**Selsing pressure: thermal-mismatch stress in and around a spherical particle**

**Statement**

A sphere of radius R (the particle, index p) fills a cavity in an infinite body (the matrix, index m). Both are free of stress at the temperature T₀. After uniform cooling to T₁, by the amount ΔT = T₀ − T₁, the particle is under the uniform pressure

P = (α_m − α_p) ΔT / [ (1 + ν_m)/(2E_m) + (1 − 2ν_p)/E_p ].  (1)

Here α is the linear thermal expansion coefficient, E is Young's modulus and ν is Poisson's ratio. The stresses are

particle, r < R: σ_rr = σ_θθ = σ_φφ = −P,  (2)

matrix, r > R: σ_rr = −P (R/r)³, σ_θθ = σ_φφ = +P (R/r)³/2.  (3)

The pressure P does not depend on R, and the stresses in the matrix depend on position through the ratio r/R alone.

**Conventions**

Tensile stress and extension are positive, so P > 0 means compression of the particle. Cooling has ΔT > 0. The distance r is measured from the centre of the particle, and θ and φ are the two angular directions of spherical coordinates. A prime denotes d/dr. The mismatch strain is abbreviated as

δ = (α_m − α_p) ΔT.

**Premises**

1. Both materials are homogeneous, isotropic and linearly elastic, with E > 0 and −1 < ν < 1/2. Strains are small. No plastic flow, creep or cracking occurs.

2. The temperature is uniform in the initial and in the final state. The values of E and ν are those at T₁, and α is the mean over the interval from T₁ to T₀. A free piece of material therefore acquires the strain −αΔT in every direction.

3. The interface is bonded: displacement and traction are continuous across it.

4. There are no body forces, and the final state is in static equilibrium.

5. The infinite matrix is the limit b → ∞ of a concentric shell R < r < b whose outer surface is free of traction. The limit is taken at fixed R and r.

**Proof**

*Step 1. The stress is unique, so a radial solution suffices.*

Consider the finite composite sphere of outer radius b. Suppose two solutions exist, and form their difference, with displacement w, strain e and stress τ. The thermal strains cancel in the difference, so τ and e are related by Hooke's law without a thermal term.

Equilibrium and the divergence theorem, applied in each body, turn the integral of τ:e over the volume into surface integrals of w·τn, where n is the outward normal. The two contributions at the interface cancel, because w and the traction are continuous there while the outward normals of the two bodies are opposite. The contribution at r = b vanishes, because the difference of the tractions is zero there. Hence the volume integral of τ:e is zero.

For E > 0 and −1 < ν < 1/2 the integrand is positive wherever e is nonzero. Therefore e = 0 and τ = 0 everywhere, and the two solutions have the same stress. A purely radial displacement u(r) that meets all conditions thus gives the stress of the composite sphere.

*Step 2. Equations for a radial displacement.*

The total strains are

ε_rr = u′, ε_θθ = ε_φφ = u/r.

The total strain is the sum of the elastic strain and the free thermal strain −αΔT. The elastic strains are therefore

e_r = u′ + αΔT, e_θ = u/r + αΔT.  (4)

By symmetry σ_φφ = σ_θθ, and Hooke's law reads

e_r = (σ_rr − 2νσ_θθ)/E,

e_θ = [(1 − ν)σ_θθ − νσ_rr]/E.  (5)

Radial equilibrium requires

σ_rr′ + 2(σ_rr − σ_θθ)/r = 0.  (6)

Multiplying the second relation of (4) by r and differentiating gives (r e_θ)′ = u′ + αΔT, since αΔT is constant within each body. The right side is e_r, so

r e_θ′ = e_r − e_θ.  (7)

*Step 3. General solution.*

Inserting (5) into (7) and multiplying by E gives

r[(1 − ν)σ_θθ′ − νσ_rr′] = (1 + ν)(σ_rr − σ_θθ).

By (6), σ_rr − σ_θθ = −rσ_rr′/2. After division by r,

(1 − ν)σ_θθ′ = νσ_rr′ − (1 + ν)σ_rr′/2 = −(1 − ν)σ_rr′/2.

Since 1 − ν > 0, it follows that (σ_rr + 2σ_θθ)′ = 0. The sum σ_rr + 2σ_θθ is therefore a constant S. Substituting σ_θθ = (S − σ_rr)/2 into (6) and writing A = S/3 yields

rσ_rr′ + 3(σ_rr − A) = 0.

This first-order equation has the general solution

σ_rr = A + B/r³, σ_θθ = A − B/(2r³),  (8)

with one pair of constants A, B for each body.

*Step 4. The particle.*

With (8), the B part of the elastic hoop strain in (5) is −(1 + ν)B/(2Er³). It contributes −(1 + ν)B/(2Er²) to u, which diverges at r = 0 unless B = 0. The displacement at the centre is finite, so B = 0 in the particle. The stress there is uniform and equal in all directions. Naming it −P gives (2).

From (5), the elastic hoop strain of the particle is −(1 − 2ν_p)P/E_p. Equation (4) then gives, at the interface,

u_p(R)/R = −(1 − 2ν_p)P/E_p − α_pΔT.  (9)

*Step 5. The matrix shell.*

Continuity of traction requires σ_rr(R) = −P, and the free outer surface requires σ_rr(b) = 0. Let f = R³/b³, which is the volume fraction of the particle in the composite sphere. The two conditions are

A + B/R³ = −P, A + B/b³ = 0.

Subtracting them gives B(1 − f)/R³ = −P, hence

B = −PR³/(1 − f), A = Pf/(1 − f).

The stresses in the shell are therefore

σ_rr = P[f − (R/r)³]/(1 − f),

σ_θθ = P[f + (R/r)³/2]/(1 − f).  (10)

At r = R these give σ_rr = −P and σ_θθ = P(1 + 2f)/[2(1 − f)]. The elastic hoop strain at the interface follows from (5):

e_θ(R) = (P/E_m) {(1 − ν_m)(1 + 2f)/[2(1 − f)] + ν_m}.

Over the common denominator 2(1 − f), the numerator in braces is

(1 − ν_m)(1 + 2f) + 2ν_m(1 − f) = 1 + ν_m + 2f(1 − 2ν_m).

With the abbreviation

C_m(f) = [1 + ν_m + 2f(1 − 2ν_m)] / [2E_m(1 − f)],  (11)

the displacement of the matrix at the interface is

u_m(R)/R = C_m(f)P − α_mΔT.  (12)

*Step 6. Matching the displacements.*

The bonded interface requires u_p(R) = u_m(R). Equating (9) and (12) and collecting the terms with P gives

P[C_m(f) + (1 − 2ν_p)/E_p] = (α_m − α_p)ΔT = δ.

The pressure in the finite composite sphere is thus

P(f) = δ / [C_m(f) + (1 − 2ν_p)/E_p].  (13)

All conditions of the problem are now met, so by Step 1 this is the stress state of the composite sphere.

*Step 7. The infinite matrix.*

As b → ∞ at fixed R, f → 0 and C_m(f) → (1 + ν_m)/(2E_m). Equation (13) becomes (1), and the stresses (10) become (3). This completes the proof.

**Consequences**

*Sign.* The denominator of (1) is positive, so P has the sign of δ. On cooling with α_m > α_p, the matrix tends to contract more than the particle. The particle is then compressed, and the matrix carries radial compression and hoop tension. With α_m < α_p all these signs reverse, and the interface carries radial tension. Heating is covered by ΔT < 0.

*Form with bulk and shear moduli.* With the bulk modulus κ_p = E_p/[3(1 − 2ν_p)] and the shear modulus G_m = E_m/[2(1 + ν_m)], equation (1) reads

P = δ / [1/(4G_m) + 1/(3κ_p)].  (14)

The particle responds through its bulk modulus, because its stress is hydrostatic. The infinite matrix responds through its shear modulus, because (3) gives σ_rr + 2σ_θθ = 0: its mean stress, and with it its elastic volume change, is zero at every point. Both terms in the denominator of (14) are positive. For δ ≠ 0, |P| is therefore smaller than 4G_m|δ| and smaller than 3κ_p|δ|.

*Stress difference in the matrix.* From (3),

σ_θθ − σ_rr = (3P/2)(R/r)³.  (15)

Two of the three principal stresses are equal, so the magnitude of this difference is the von Mises equivalent stress. It is greatest at the interface, where it equals 3|P|/2.

Step 7 gives the stresses (3) in the infinite matrix, which are plotted here relative to P, together with their difference (15), against r/R. The radial and hoop stresses have opposite signs, and all three curves fall off in magnitude as the inverse cube of the distance from the centre.

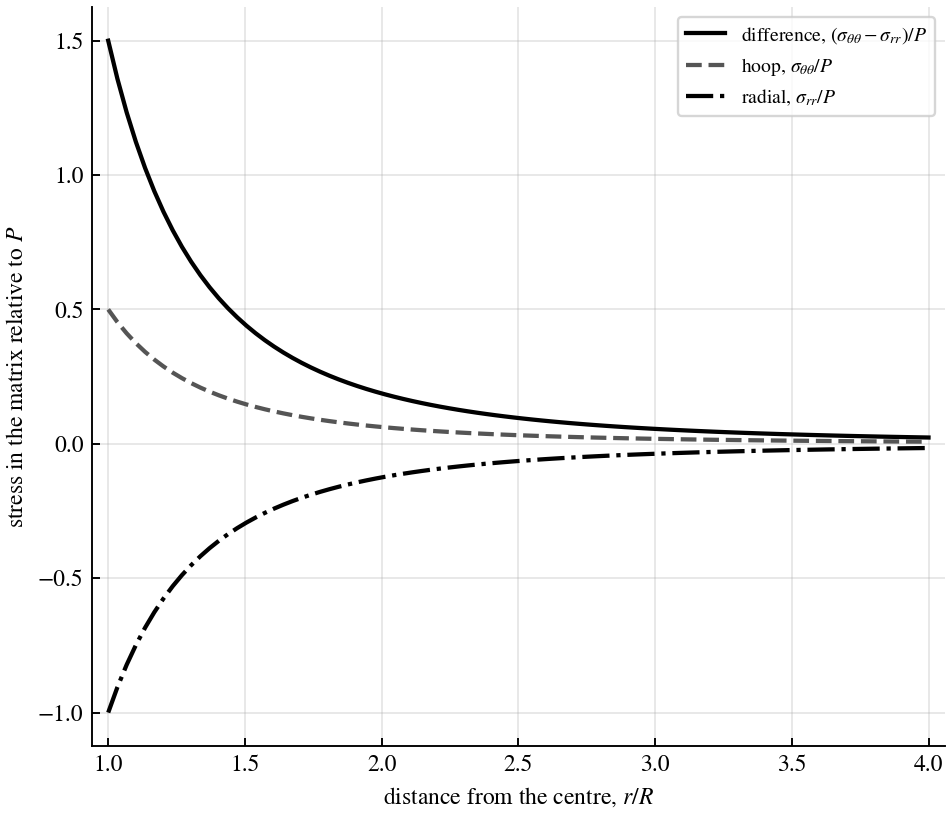

*Finite matrix.* For 0 ≤ f < 1 the numerator of (11) increases with f, since ν_m < 1/2, and the denominator decreases. Hence C_m(f) increases with f. For δ ≠ 0, a traction-free outer surface at finite b lowers |P| below the value (1).

*Stored energy.* The elastic energy density is half the sum of the products of stress and elastic strain. In the particle it is the constant 3(1 − 2ν_p)P²/(2E_p). Multiplying by the volume 4πR³/3 gives

W_p = 2πR³P²(1 − 2ν_p)/E_p.

In the infinite matrix, (3) and (5) give e_r = −(1 + ν_m)P(R/r)³/E_m and e_θ = (1 + ν_m)P(R/r)³/(2E_m). The energy density is therefore 3(1 + ν_m)P²(R/r)⁶/(4E_m). The integral of 4πr²(R/r)⁶ from R to infinity is 4πR³/3, so

W_m = πR³P²(1 + ν_m)/E_m.

The sum is 2πR³P² times the denominator of (1). By (1) itself, this is

W = W_p + W_m = 2πR³Pδ.  (16)

At fixed materials and cooling, the stored energy grows as R³ while the pressure stays the same.

**Numerical illustration: an oxide precipitate in silicon**

The model system is a spherical oxide precipitate deep inside a silicon wafer. Both materials are treated as isotropic, and the wafer is treated as infinite. All material parameters below are assumed, as are the particle radius and the absence of stress at T₀. The results belong to this model.

| Quantity | Matrix | Particle |
|---|---|---|
| α (K⁻¹) | 3 × 10⁻⁶ | 0.5 × 10⁻⁶ |
| E (GPa) | 160 | 70 |
| ν | 0.25 | 0.2 |

The system is cooled from T₀ = 1300 K to T₁ = 300 K, so ΔT = 1000 K. The mismatch strain is δ = 0.00250.

The two terms in the denominator of (1) are

(1 + ν_m)/(2E_m) = 0.00391 GPa⁻¹,

(1 − 2ν_p)/E_p = 0.00857 GPa⁻¹.

The particle term is the larger one. The pressure is

P = δ/(sum of the two terms) = 200 MPa.

It is positive, so the precipitate is compressed. The stresses in the matrix follow from (3) and (15):

| Position | σ_rr (MPa) | σ_θθ (MPa) | σ_θθ − σ_rr (MPa) |
|---|---|---|---|
| r = R | −200 | 100 | 301 |
| r = 2R | −25.0 | 12.5 | 37.6 |

For an assumed radius R = 50 nm, equation (16) gives the stored energy W = 2460 eV. Doubling the radius multiplies this energy by 8 and leaves P unchanged.

If the matrix instead ended at a traction-free concentric surface with an assumed radius b = 10 R, equation (13) would give a pressure lower by 0.056 percent.